# Oxygen chemical potential window and the vacancy formation energy

## Statement

**Conventions.** All energies are taken at zero temperature and zero pressure. The oxygen chemical potential is counted per atom and measured from half an O₂ molecule, the metal chemical potential from the elemental metal:

$$\Delta\mu_O=\mu_O-\tfrac12E(\mathrm{O_2}),\qquad \Delta\mu_M=\mu_M-E(\mathrm{M}).$$

Formation enthalpies are counted per formula unit: $\Delta H$ for the host oxide M$_x$O$_y$, and $\Delta H'$ for a competing oxide M$_p$O$_q$ that is poorer in oxygen, so that $py>qx$.

**Window.** A host that is in equilibrium with its atomic reservoirs, and that forms neither O₂, nor metal, nor the competing oxide, requires

$$\max\!\left(\frac{\Delta H}{y},\ \frac{p\,\Delta H-x\,\Delta H'}{py-qx}\right)\le\Delta\mu_O\le 0 .$$

**Vacancy.** The formation energy of a neutral oxygen vacancy is

$$E_f=E_f^{0}+\Delta\mu_O,$$

where $E_f^{0}$ is its value at the oxygen-rich limit $\Delta\mu_O=0$. Its range equals the width of the window, which is at most $|\Delta H|/y$.

**TiO₂ bounded by Ti₂O₃.** Here $x=1$, $y=2$, $p=2$, $q=3$, and the second lower bound becomes

$$\Delta\mu_O\ge 2\Delta H-\Delta H'.$$

The numbers below belong to a model of TiO₂ with three assumed parameters: $\Delta H=$ −9.8 eV for TiO₂, $\Delta H'=$ −15.8 eV for Ti₂O₃, and $E_f^0=$ 5.5 eV. In this model the metal alone would set the lower limit at -4.9 eV. Ti₂O₃ raises it to -3.8 eV, where the vacancy costs 1.7 eV.

## Wrong attempt: the result of this section is false

1. The lower limit is reached when TiO₂ and Ti₂O₃ coexist. They are linked by the reaction
$$2\,\mathrm{Ti_2O_3}+\mathrm{O_2}\rightarrow4\,\mathrm{TiO_2}.$$
2. Its reaction energy is $\Delta E=4\Delta H-2\Delta H'=$ -7.6 eV.
3. TiO₂ resists reduction as long as the oxygen chemical potential is not below this energy, so $\Delta\mu_O\ge\Delta E$.
4. At the lower limit the vacancy formation energy is therefore $E_f^0+\Delta E=$ -2.1 eV.

## Symptom

The supposed limit of -7.6 eV lies below the metal limit of -4.9 eV. An additional competing phase adds an inequality, and an added inequality cannot widen the window. The lower limit of the window therefore cannot lie below the metal limit.

The titanium chemical potential shows the same contradiction. Equilibrium with TiO₂ gives $\Delta\mu_{Ti}=\Delta H-2\Delta\mu_O$, which at the supposed limit is 5.4 eV. This is positive, so elemental titanium would form.

The point also violates the condition that it was meant to enforce. There, $2\Delta\mu_{Ti}+3\Delta\mu_O$ equals -12.0 eV, which is above $\Delta H'=$ −15.8 eV, so Ti₂O₃ would form as well.

## Faulty line

Line 3 is at fault. The reaction in line 1 consumes one O₂ molecule, so $\Delta E$ is an energy per molecule. It bounds

$$\Delta\mu_{O_2}=\mu_{O_2}-E(\mathrm{O_2})=2\Delta\mu_O,$$

whereas $\Delta\mu_O$ is counted per atom. The correct line is

$$2\Delta\mu_O\ge4\Delta H-2\Delta H',\qquad\text{hence}\qquad\Delta\mu_O\ge2\Delta H-\Delta H'.$$

Lines 1 and 2 are correct. Line 4 inherits the error.

## Mended derivation

**The window.** Equilibrium between the host and the reservoirs means

$$x\,\Delta\mu_M+y\,\Delta\mu_O=\Delta H. \tag{1}$$

No O₂ forms if $\Delta\mu_O\le0$, and no metal forms if $\Delta\mu_M\le0$. Inserting (1) into the latter gives $\Delta\mu_O\ge\Delta H/y$.

The competing oxide does not form if

$$p\,\Delta\mu_M+q\,\Delta\mu_O\le\Delta H'. \tag{2}$$

Equation (1) gives $\Delta\mu_M=(\Delta H-y\,\Delta\mu_O)/x$. Inserting this into (2) and multiplying by $x>0$ yields

$$p\,\Delta H-(py-qx)\,\Delta\mu_O\le x\,\Delta H'.$$

Since $py-qx>0$, division preserves the direction of the inequality:

$$\Delta\mu_O\ge\frac{p\,\Delta H-x\,\Delta H'}{py-qx}. \tag{3}$$

For TiO₂ and Ti₂O₃ the denominator is $2\cdot2-3\cdot1=1$, which leaves $2\Delta H-\Delta H'$.

At which oxygen chemical potentials does TiO₂ form neither Ti₂O₃ nor titanium metal? The plot compares $\Delta\mu_{Ti}$ from (1) with the upper bounds set by Ti₂O₃ and by the metal, for the model values $\Delta H=$ −9.8 eV and $\Delta H'=$ −15.8 eV. Coming from the oxygen-rich side, the TiO₂ line meets the Ti₂O₃ bound first, at -3.8 eV, and at the wrong limit of -7.6 eV it lies above both bounds.

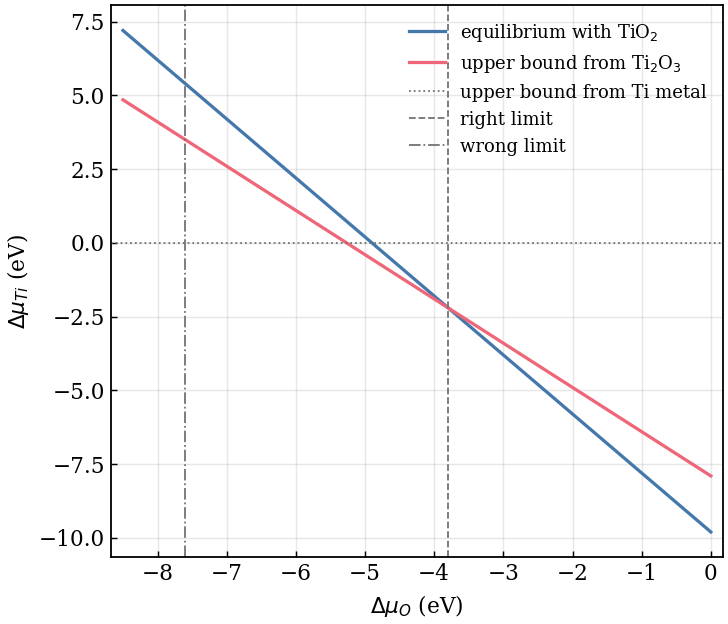

**When Ti₂O₃ tightens the limit.** The difference between the two lower bounds is

$$(2\Delta H-\Delta H')-\tfrac12\Delta H=\tfrac32\Delta H-\Delta H'.$$

It is positive when Ti₂O₃ is lower in energy than the mixture $\tfrac32\,\mathrm{TiO_2}+\tfrac12\,\mathrm{Ti}$ of the same composition. In the model it is 1.1 eV.

**The vacancy.** Let $E_V$ and $E_P$ be the total energies of a crystal cell with and without the neutral vacancy. The removed atom enters the reservoir at energy $\mu_O$, so

$$E_f=E_V-E_P+\mu_O=\underbrace{E_V-E_P+\tfrac12E(\mathrm{O_2})}_{E_f^0}+\Delta\mu_O .$$

At fixed cell energies, $E_f$ changes one for one with $\Delta\mu_O$. Its range is thus the width of the window. Because the lower limit is not below $\Delta H/y$, this width is at most $|\Delta H|/y$.

**Check by total energies.** At the Ti₂O₃ limit the removed atom can be used in $\mathrm{Ti_2O_3}+\mathrm{O}\rightarrow2\,\mathrm{TiO_2}$. Its chemical potential is then $\mu_O=2E(\mathrm{TiO_2})-E(\mathrm{Ti_2O_3})$, and

$$E_f=E_V-E_P+2E(\mathrm{TiO_2})-E(\mathrm{Ti_2O_3}).$$

Writing the formation enthalpies as differences of total energies turns $E_f^0+2\Delta H-\Delta H'$ into this same expression. The energies of O₂ and of titanium metal cancel.

## Size of the error

The wrong lower limit is twice the right one. The error in the limit, and in the vacancy formation energy there, is therefore $2\Delta H-\Delta H'$ itself: -3.8 eV in the model.

| Quantity at the lower limit | Wrong | Right |
|---|---:|---:|
| $\Delta\mu_O$ (eV) | -7.6 | -3.8 |
| $\Delta\mu_{Ti}$ (eV) | 5.4 | -2.2 |
| $E_f$ (eV) | -2.1 | 1.7 |

The error reverses the sign of the vacancy formation energy. The wrong value says that TiO₂ lowers the total energy by giving up oxygen, while the right value says that each isolated vacancy costs energy.

A calculation per molecule gives the right answer if both relations are converted together:

$$4\Delta H-2\Delta H'\le\Delta\mu_{O_2}\le0,\qquad E_f=E_f^0+\tfrac12\Delta\mu_{O_2}.$$

At the lower limit this again gives 1.7 eV.